# Oxide wall on a void: the neglect of oxygen solubility

**Problem.** A spherical void of radius $R$ in silicon captures oxygen while the crystal cools from $T_0$ at a constant rate $q$. For a thin wall, diffusion-limited capture and zero solubility, the oxide thickness at leading order in $kT_0/E_O$ is

$$w_0(T_0)=\frac{W_O\,C_O\,D_O(T_0)\,kT_0^2}{R\,E_O\,q}. \tag{1}$$

Here $W_O$ is the oxide volume per captured oxygen atom, $C_O$ the oxygen concentration, $D_O$ its diffusivity, $E_O$ its migration energy and $k$ the Boltzmann constant.

(a) Derive (1) and show where the solubility is dropped. (b) Restore it and find the first correction. (c) Treat a crystal that is undersaturated at $T_0$. (d) Evaluate the correction for a model of float-zone silicon with $C_O$ = 10¹⁶ cm⁻³.

## Premises

1. The void is isolated and of fixed radius, and the concentration far from it stays at $C_O$.
2. The diffusion field is quasi-steady: at each instant it solves Laplace's equation.
3. The thickness $w$ is the oxide volume divided by the wall area $4\pi R^2$, and $w\ll R$. At $T_0$ the wall is bare.
4. The wall takes up oxygen by forming oxide, with no nucleation or reaction barrier. Oxide is in local equilibrium with the dissolved oxygen at the solubility $C_{\rm eq}(T)$, which is not shifted by stress or curvature.
5. The temperature is $T=T_0-qt$, and the cooling integrals run down to $T=0$.
6. Diffusivity and solubility follow Arrhenius laws with constant prefactors, a positive enthalpy of solution $H$, and $C_*>C_O$:

$$D_O=D_*\,e^{-E_O/kT},\qquad C_{\rm eq}=C_*\,e^{-H/kT}.$$

## (a) Where the assumption enters

Let $C_w$ be the concentration of dissolved oxygen at the wall. The spherically symmetric solution of Laplace's equation is

$$C(r)=C_O-(C_O-C_w)\frac{R}{r}.$$

By Fick's law the number of atoms reaching the wall per unit time is $4\pi R^2D_O\,C'(R)=4\pi RD_O(C_O-C_w)$. Each adds the volume $W_O$, spread over the area $4\pi R^2$, so

$$\frac{dw}{dt}=\frac{W_O\,D_O(T)}{R}\,(C_O-C_w). \tag{2}$$

Premise 4 requires $C_w=C_{\rm eq}(T)$. **The neglect of solubility is the replacement of this boundary condition by $C_w=0$.**

With $dt=-dT/q$, the thickness becomes an integral of an Arrhenius factor over temperature. For any activation energy $E$, put $x=E/kT$ and substitute $u=E/kT'-x$:

$$\int_0^{T}e^{-E/kT'}\,dT'=\frac{kT^2}{E}\,e^{-x}\,g(x),\qquad g(x)=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x)^2}. \tag{3}$$

For $u>0$ the factor $(1+u/x)^{-2}$ lies between $1-2u/x$ and 1, hence $1-2/x<g(x)<1$. "Leading order" below means $g=1$.

For $C_w=0$, equations (2) and (3) give

$$w=w_0(T_0)\,g(x_0),\qquad x_0=\frac{E_O}{kT_0}, \tag{4}$$

which is (1) at leading order.

## (b) The first correction

Define the ratio of the initial solubility to the oxygen content,

$$s_0=\frac{C_{\rm eq}(T_0)}{C_O},$$

and first take $s_0\le 1$. The solubility falls on cooling, so the rate (2) is positive at all temperatures below $T_0$, and

$$w=\frac{W_O}{Rq}\int_0^{T_0}D_O(T)\,\bigl[C_O-C_{\rm eq}(T)\bigr]\,dT.$$

The product $D_OC_{\rm eq}$ is itself an Arrhenius function, with activation energy $E_O+H$. Applying (3) to each term gives

$$w=w_0(T_0)\left[g(x_0)-s_0\,\frac{E_O}{E_O+H}\,g(y_0)\right],\qquad y_0=\frac{E_O+H}{kT_0}. \tag{5}$$

Let $f$ be the thickness with solubility divided by the thickness (4) without it. At leading order,

$$\boxed{f=1-\frac{E_O}{E_O+H}\,s_0\qquad(s_0\le1).} \tag{6}$$

The correction thins the wall. Because (2) is linear in $C_w$, no higher powers of $s_0$ appear in this range.

The coefficient of $s_0$ is less than 1 because the solubility falls while capture proceeds. In the variable $u=E_O/kT-x_0$, the diffusivity decays as $e^{-u}$ and the solubility as $e^{-uH/E_O}$. The diffusivity-weighted mean of $C_{\rm eq}/C_O$ at leading order is therefore

$$\int_0^\infty e^{-u}\,s_0\,e^{-uH/E_O}\,du=\frac{E_O}{E_O+H}\,s_0 .$$

By (6), the relative correction stays within a tolerance $\varepsilon<E_O/(E_O+H)$ if

$$C_O\ge\frac{E_O}{E_O+H}\,\frac{C_{\rm eq}(T_0)}{\varepsilon}. \tag{7}$$

## (c) A crystal undersaturated at the start

For $s_0>1$, equation (2) with $C_w=C_{\rm eq}$ would remove oxide at first. A bare wall has none to lose, so $w$ stays zero until the solubility has fallen to $C_O$. This happens at the saturation temperature

$$T_s=\frac{H}{kL},\qquad L=\ln\frac{C_*}{C_O}.$$

From there on, part (b) applies with $T_s$ in place of $T_0$ and 1 in place of $s_0$:

$$w=w_0(T_s)\left[g(x_s)-\frac{E_O}{E_O+H}\,g(y_s)\right], \tag{8}$$

where $x_s=E_O/kT_s$ and $y_s=(E_O+H)/kT_s$. At leading order the bracket is $H/(E_O+H)$.

Since $s_0=\exp[(H/k)(1/T_s-1/T_0)]$, the diffusivities are related by $D_O(T_s)/D_O(T_0)=s_0^{-E_O/H}$. The leading-order ratio is then

$$\boxed{f=\frac{H}{E_O+H}\left(\frac{T_s}{T_0}\right)^2 s_0^{-E_O/H}\qquad(s_0\ge1).} \tag{9}$$

Equations (6) and (9) agree at $s_0=1$. Inserting $T_s$ and $D_O(T_s)=D_*(C_O/C_*)^{E_O/H}$ into (8) gives, at leading order,

$$w=\frac{W_O\,C_O\,D_*\,H^3}{R\,q\,k\,E_O\,(E_O+H)\,L^2}\left(\frac{C_O}{C_*}\right)^{E_O/H}. \tag{10}$$

This thickness is independent of $T_0$, and it grows faster than linearly with $C_O$.

## (d) Size of the correction

The oxygen content is given. The following parameters are all assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity prefactor $D_*$ | 0.1 cm²/s |
| Migration energy $E_O$ | 2.5 eV |
| Solubility prefactor $C_*$ | 10²³ cm⁻³ |
| Enthalpy of solution $H$ | 1.5 eV |
| Oxide volume per atom $W_O$ | 0.02 nm³ |
| Void radius $R$ | 10 nm |
| Cooling rate $q$ | 0.05 K/s |
| Starting temperature $T_0$ | 1350 K |

At $T_0$ the solubility is 2.51 × 10¹⁷ cm⁻³, so $s_0$ = 25.1. The crystal is undersaturated, and part (c) applies with $T_s$ = 1080 K.

The three factors of (9) are:

- 0.375 from the reduced driving force below $T_s$;
- 0.640 from the narrower temperature interval $kT^2/E_O$;
- 0.00464 from the lower diffusivity at the onset of growth.

Their product is $f$ = 0.00111. The delayed onset supplies the largest part of the reduction.

The ratio $f$ does not depend on $R$, $q$, $W_O$ or $D_*$. The next table compares several starting temperatures. Its last column retains the functions $g$, dividing (5) or (8) by (4).

| $T_0$ (K) | $s_0$ | $f$, leading order | $f$, with $g$ retained |
|---|---|---|---|
| 1050 | 0.631 | 0.605 | 0.596 |
| 1080 ($=T_s$) | 1 | 0.375 | 0.359 |
| 1200 | 5.02 | 0.0207 | 0.0199 |
| 1350 | 25.1 | 0.00111 | 0.00108 |

The largest relative difference between the last two columns is 4.4 %. In every row, retaining $g$ changes $f$ by a smaller fraction than the solubility changes the thickness.

Joining (6) and (9) at $T_s$ = 1080 K gives the leading-order ratio $f$ for any starting temperature, plotted here for $C_O$ = 10¹⁶ cm⁻³ and the assumed parameters, with the tabulated values that retain $g$ as points. Well below $T_s$ the ratio approaches 1, and the solubility may be neglected. Above $T_s$ it falls steeply, mainly through the diffusivity factor $s_0^{-E_O/H}$, which is drawn separately and set to 1 below $T_s$, where growth starts at once.

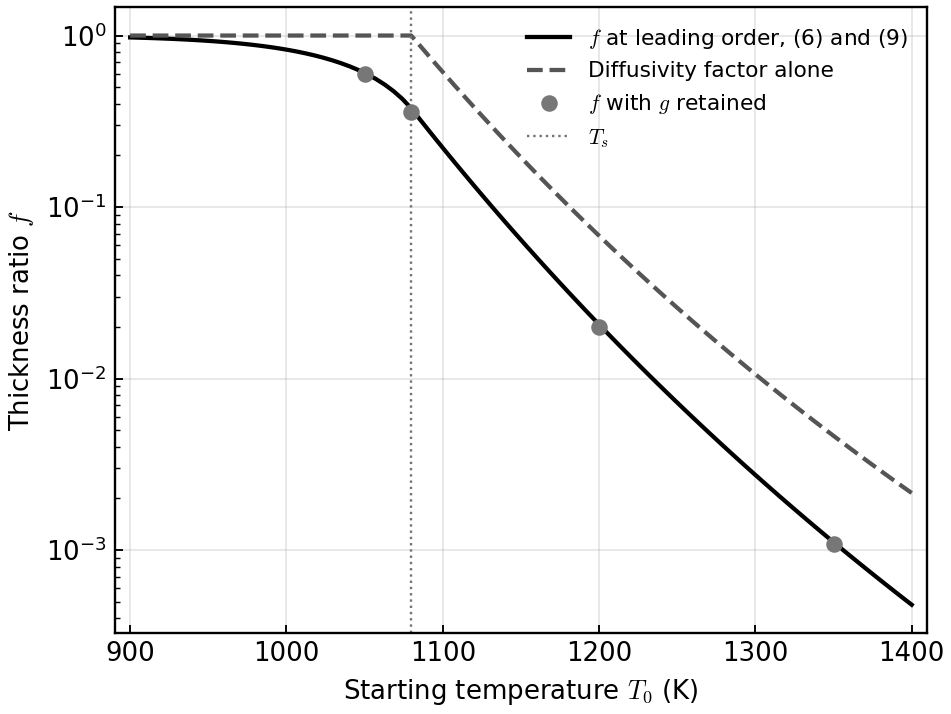

For the start at 1350 K, equation (1) gives 0.117 nm and equation (10) gives 1.30 × 10⁻⁴ nm. The corresponding numbers of captured atoms, $4\pi R^2w/W_O$, are 7300 and 8.2. Both thicknesses lie below the thickness of one layer of oxide units, taken as $W_O^{1/3}$ = 0.27 nm. They are therefore averages over a partly covered wall, and the corrected one amounts to 4.8 × 10⁻⁴ of a layer.

Doubling the oxygen content raises $T_s$ to 1128 K, still below $T_0$. By (10) it multiplies the thickness by 6.93, whereas (1) predicts a factor of 2. By (7), keeping the correction within 10 % at this $T_0$ would require at least 1.6 × 10¹⁸ cm⁻³ of oxygen.

**Answer.** Under premises 1–6 and at leading order, solubility lowers the thickness by the fraction $s_0E_O/(E_O+H)$ when $s_0\le1$, and it postpones growth to $T_s$ when $s_0>1$. The float-zone model belongs to the second case: equation (1) overestimates its oxide thickness by a factor of 900, and the void acquires no closed oxide film.